# Slater-orbital $F^0$ and the hierarchy $U>V>X>J$

A lattice model keeps a few of the many Coulomb integrals between localised orbitals. This guide evaluates the largest one in closed form for Slater orbitals, places three others below it in a model 3d metal, and ends with the carbon $2p_z$ orbital. At each **Predict** prompt, write down your answer before reading on.

**Conventions.** Lengths are in units of the Bohr radius $a_0$ and energies in hartree $E_h$, so two electrons at distance $r_{12}$ repel with energy $1/r_{12}$. The orbital exponent $\zeta$ is in units of $1/a_0$. The Coulomb interaction is unscreened and the orbitals are fixed.

## 1. From the many-electron Hamiltonian to four integrals

The interaction of nonrelativistic electrons is

$$H_{\rm int}=\tfrac12\sum_{\sigma\sigma'}\iint \psi^\dagger_\sigma(1)\,\psi^\dagger_{\sigma'}(2)\,\frac1{r_{12}}\,\psi_{\sigma'}(2)\,\psi_\sigma(1)\,d^3r_1\,d^3r_2 .$$

Expand the field operator in orthonormal orbitals, one per site: $\psi_\sigma=\sum_i\phi_i c_{i\sigma}$. This gives

$$H_{\rm int}=\tfrac12\sum_{ijkl}\sum_{\sigma\sigma'}(ij|kl)\,c^\dagger_{i\sigma}c^\dagger_{k\sigma'}c_{l\sigma'}c_{j\sigma},$$

$$(ij|kl)=\iint\frac{\phi_i^*(1)\phi_j(1)\,\phi_k^*(2)\phi_l(2)}{r_{12}}\,d^3r_1\,d^3r_2 .$$

**Predict.** What remains when all four indices refer to the same site?

For $\sigma=\sigma'$ the product contains $c_\sigma c_\sigma=0$. The two terms with $\sigma\neq\sigma'$ each equal $n_\uparrow n_\downarrow$, and their sum cancels the prefactor $\tfrac12$. The on-site term is therefore $U n_\uparrow n_\downarrow$ with $U=(ii|ii)$.

For real orbitals on two sites $i\ne j$, define three more integrals:

- $V=(ii|jj)$, the repulsion between two site densities;
- $X=(ii|ij)$, the repulsion between a site density and the overlap density $\phi_i\phi_j$;
- $J=(ij|ij)$, the self-repulsion of the overlap density.

From here on, the integrals are evaluated with atomic Slater orbitals, whose overlap $S=\int\phi_i\phi_j\,d^3r$ need not vanish. The hierarchy below concerns these atomic-orbital integrals. Passing to orthonormal orbitals would mix them by a linear transformation.

## 2. Separating shape from size

Take the normalised Slater orbital

$$\phi(\mathbf r)=N r^{n-1}e^{-\zeta r}\,Y(\theta,\varphi),\qquad N^2=\frac{(2\zeta)^{2n+1}}{(2n)!},$$

where $Y$ is a normalised angular function. The radial density, including the volume factor $r^2$, is

$$P(r)=\frac{(2\zeta)^{2n+1}}{(2n)!}\,r^{2n}e^{-2\zeta r},\qquad \int_0^\infty P\,dr=1 .$$

Let $r_<$ and $r_>$ be the smaller and larger of $r_1,r_2$, and $\gamma$ the angle between the two position vectors. The multipole expansion

$$\frac1{r_{12}}=\sum_{k=0}^\infty\frac{r_<^k}{r_>^{k+1}}P_k(\cos\gamma)$$

with Legendre polynomials $P_k$ splits the on-site integral into

$$U=\sum_k a_kF^k,\qquad F^k=\int_0^\infty\!\!\int_0^\infty P(r_1)P(r_2)\frac{r_<^k}{r_>^{k+1}}\,dr_1dr_2,$$

$$a_k=\iint|Y(1)|^2|Y(2)|^2P_k(\cos\gamma)\,d\Omega_1d\Omega_2 .$$

**Predict.** What is $a_0$, and does it depend on the shape of the orbital?

Since $P_0=1$ and $Y$ is normalised, $a_0=1$ for every shape. The meaning of $F^0$ follows from the addition theorem $\sum_m|Y_{lm}|^2=(2l+1)/4\pi$: the density averaged over a complete subshell is spherical. Thus $F^0$ is the repulsion of two such averaged densities.

## 3. The radial integral

The integrand of $F^0$ is symmetric in $r_1$ and $r_2$. Integrate over the region $r_2<r_1$, where $r_>=r_1$, and double the result:

$$F^0=2\int_0^\infty\frac{P(r_1)}{r_1}\left[\int_0^{r_1}P(r_2)\,dr_2\right]dr_1 .$$

**Predict.** How does $F^0$ depend on $\zeta$?

Put $x=2\zeta r_1$ and $y=2\zeta r_2$. The normalised densities lose their $\zeta$, while $1/r_1$ becomes $2\zeta/x$. Hence $F^0$ is proportional to $\zeta$:

$$F^0=4\zeta\int_0^\infty\frac{x^{2n-1}e^{-x}}{(2n)!}\left[\int_0^x\frac{y^{2n}e^{-y}}{(2n)!}\,dy\right]dx .$$

Repeated integration by parts evaluates the bracket:

$$\int_0^x\frac{y^{2n}e^{-y}}{(2n)!}\,dy=1-e^{-x}\sum_{k=0}^{2n}\frac{x^k}{k!}.$$

Insert this and use $\int_0^\infty x^pe^{-bx}dx=p!/b^{p+1}$, with $b=1$ for the first term and $b=2$ for the others:

$$F^0=4\zeta\left[\frac{(2n-1)!}{(2n)!}-\sum_{k=0}^{2n}\frac{(2n-1+k)!}{(2n)!\,k!\,2^{2n+k}}\right].$$

Taking out $(2n-1)!/(2n)!=1/(2n)$ leaves

$$F^0=\frac{2\zeta}{n}\,[1-\Sigma],\qquad \Sigma=\sum_{k=0}^{2n}\binom{2n-1+k}{k}\frac1{2^{2n+k}} .$$

## 4. A coin-tossing argument for the sum

Toss a fair coin until one face has appeared $2n$ times. Suppose heads gets there first, with $k$ tails so far, where $0\le k\le 2n-1$. The last toss is a head, and the $k$ tails lie anywhere among the preceding $2n-1+k$ tosses. The probability is

$$\binom{2n-1+k}{k}\frac1{2^{2n+k}},$$

which is the $k$th term of $\Sigma$.

**Predict.** What do the terms from $k=0$ to $k=2n-1$ add up to?

They give the probability that heads wins. The game ends after at most $4n-1$ tosses, and heads and tails are equivalent, so the sum is $\tfrac12$.

The term $k=2n$ is left over. Pascal's rule gives

$$\binom{4n}{2n}=\binom{4n-1}{2n}+\binom{4n-1}{2n-1}=2\binom{4n-1}{2n},$$

because the two middle coefficients are equal by reflection. Therefore

$$\Sigma=\frac12+\frac12\,\frac1{2^{4n}}\binom{4n}{2n},$$

and the result is

$$\boxed{F^0=\frac{\zeta}{n}\left[1-\frac1{2^{4n}}\binom{4n}{2n}\right]E_h}$$

The prefactor has a direct meaning. The same gamma integral gives $\langle1/r\rangle=2\zeta\,(2n-1)!/(2n)!=\zeta/n$. Since $1/r_>\le1/r_1$, this mean bounds $F^0$ from above, and the square bracket is the reduction factor.

| $n$ | $F^0/(\zeta E_h)$ as a fraction | decimal value |
|---|---|---|
| 1 | $5/8$ | 0.6250 |
| 2 | $93/2^8$ | 0.3633 |
| 3 | $793/3072$ | 0.2581 |

## 5. The hierarchy in a model 3d metal

Now place spherically averaged 3d densities on two sites a distance $R$ apart, and use $U=F^0$ with $n=3$.

**The value of $V$.** A unit-charge shell of radius $a$ produces the potential $1/\max(a,d)\le1/d$ at distance $d$ from its centre. Hence $V$ is at most the mean of $1/d$ over the second density. Divide that density into shells of radius $b$ about its own centre. The mean of $1/d$ over each shell is $1/\max(b,R)\le1/R$. This proves

$$V\le\frac1R .$$

The model adopts the upper value $V=1/R$, which is $e^2/(4\pi\varepsilon_0R)$ in SI units.

**Predict.** If the overlap density carries total charge $S$, which powers of $S$ should appear in $X$ and $J$?

The overlap density enters $X$ once and $J$ twice. To obtain the coefficients, adopt Mulliken's partition as a further premise, with orbital signs chosen so that $S>0$:

$$\phi_i\phi_j\;\to\;\frac S2\left(\phi_i^2+\phi_j^2\right).$$

Both sides integrate to $S$. Substitution gives

$$X=\frac S2\,(U+V),$$

$$J=\frac{S^2}{4}\,(U+V+V+U)=\frac{S^2}{2}\,(U+V)=S\,X .$$

The ordering then rests on three conditions:

- $U>V$ when $R>1/U$, with both quantities in atomic units;
- $V>X$ when $\tfrac12S\,(U+V)<V$;
- $X>J$ when $0<S<1$.

For a model 3d metal, assume $\zeta=3$, a spacing $R=2.5$ Å and an overlap $S=0.04$. The four integrals are:

| integral | model expression | value in eV |
|---|---|---|
| $U$ | $F^0$ for $n=3$ | 21.1 |
| $V$ | $1/R$ | 5.76 |
| $X$ | $S(U+V)/2$ | 0.54 |
| $J$ | $S^2(U+V)/2$ | 0.021 |

The second condition requires $S$ below 0.43, which the assumed overlap satisfies. The model therefore has $U>V>X>J$. Keeping $U$ and dropping the other three integrals gives the interaction of the Hubbard model.

The plot below shows the four model integrals against the overlap $S$, with $\zeta=3$ and $R=2.5$ Å held fixed. As $S$ decreases, $J$ falls faster than $X$, while $U$ and $V$ stay constant. The full ordering $U>V>X>J$ holds to the left of the crossing of $X$ and $V$ at $S=0.43$.

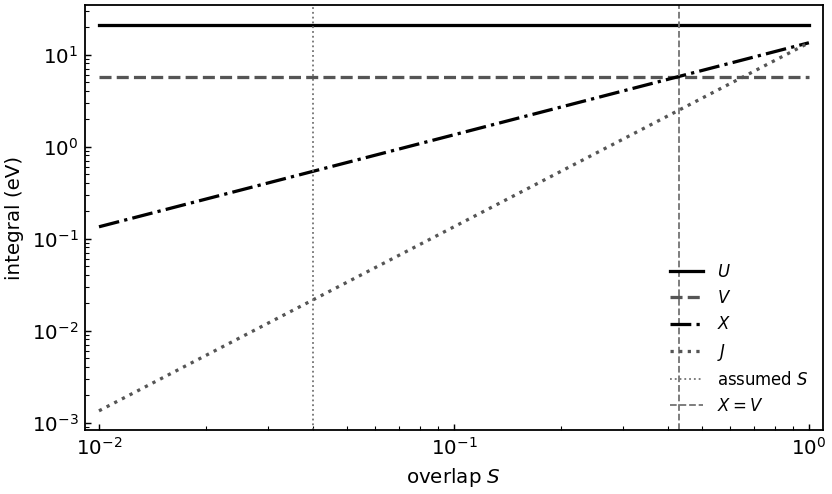

## 6. The shape correction for a $p_z$ orbital

For a single $p_z$ orbital the density is not spherical, so terms beyond $F^0$ can contribute. With $\cos^2\theta=\tfrac13[1+2P_2(\cos\theta)]$,

$$|Y_{10}|^2=\frac3{4\pi}\cos^2\theta=\frac1{4\pi}\,[1+2P_2(\cos\theta)] .$$

**Predict.** Which coefficients $a_k$ survive, and what is the sign of the correction?

The density is symmetric about the $z$ axis. After averaging over the azimuths, the addition theorem replaces $P_k(\cos\gamma)$ by $P_k(\cos\theta_1)P_k(\cos\theta_2)$. Each coefficient is then a square:

$$a_k=\left[\int|Y_{10}|^2P_k(\cos\theta)\,d\Omega\right]^2 .$$

By orthogonality, the terms $k=0$ and $k=2$ survive. Since $\int P_2^2\,d\Omega=4\pi/5$, the bracket for $k=2$ is $2/5$, and $a_2=4/25$. Thus

$$U_{zz}=F^0+\frac4{25}F^2 .$$

Both $a_2$ and $F^2$ are positive, so the correction raises $U_{zz}$.

To find $F^2$ for $n=2$, repeat the steps of Section 3 with the kernel $r_<^2/r_>^3$:

$$F^2=\frac{4\zeta}{(4!)^2}\int_0^\infty x\,e^{-x}\left[\int_0^xy^6e^{-y}dy\right]dx .$$

The inner integral is $6!\,[1-e^{-x}\sum_{j=0}^6x^j/j!]$, and $4\cdot6!/(4!)^2=5$. The outer integration gives

$$F^2=5\zeta\left[1-\sum_{j=0}^{6}\frac{j+1}{2^{j+2}}\right].$$

**Predict.** Can you write the summand as a difference of neighbouring terms?

It can be written as

$$\frac{j+1}{2^{j+2}}=\frac{j+2}{2^{j+1}}-\frac{j+3}{2^{j+2}} .$$

The sum telescopes to $1-9/2^8$, which leaves

$$F^2=\frac{45}{2^8}\,\zeta E_h .$$

Combining this with $F^0$ for $n=2$,

$$U_{zz}=\frac{501}{1280}\,\zeta E_h .$$

The repulsion between one electron in $p_z$ and one in $p_x$ follows without another radial integral. Averaging the second density over $p_x,p_y,p_z$ makes it spherical, so the three coefficients of $F^2$ add to zero. The coefficients for $p_x$ and $p_y$ are equal by symmetry, and each is $-\tfrac12\cdot\tfrac4{25}=-\tfrac2{25}$. Hence the direct integral is

$$U_{zx}=F^0-\frac2{25}F^2 .$$

## 7. Numerical illustration: carbon $2p_z$

Represent the carbon $2p$ orbital by a Slater function with $n=2$ and the assumed exponent $\zeta=1.625$.

**Predict.** Will two electrons in the same $p_z$ orbital repel more or less strongly than the spherical value $F^0$ says?

The formulas give:

| quantity | value in eV |
|---|---|
| $F^0$ | 16.1 |
| $F^2$ | 7.77 |
| $4F^2/25$ | 1.24 |
| $U_{zz}=F^0+4F^2/25$ | 17.3 |
| $U_{zx}=F^0-2F^2/25$ | 15.4 |

They repel more strongly: the shape correction raises the same-orbital repulsion by 7.74 percent above $F^0$. For this model orbital, the bare on-site interaction is $U_{zz}=17.3$ eV.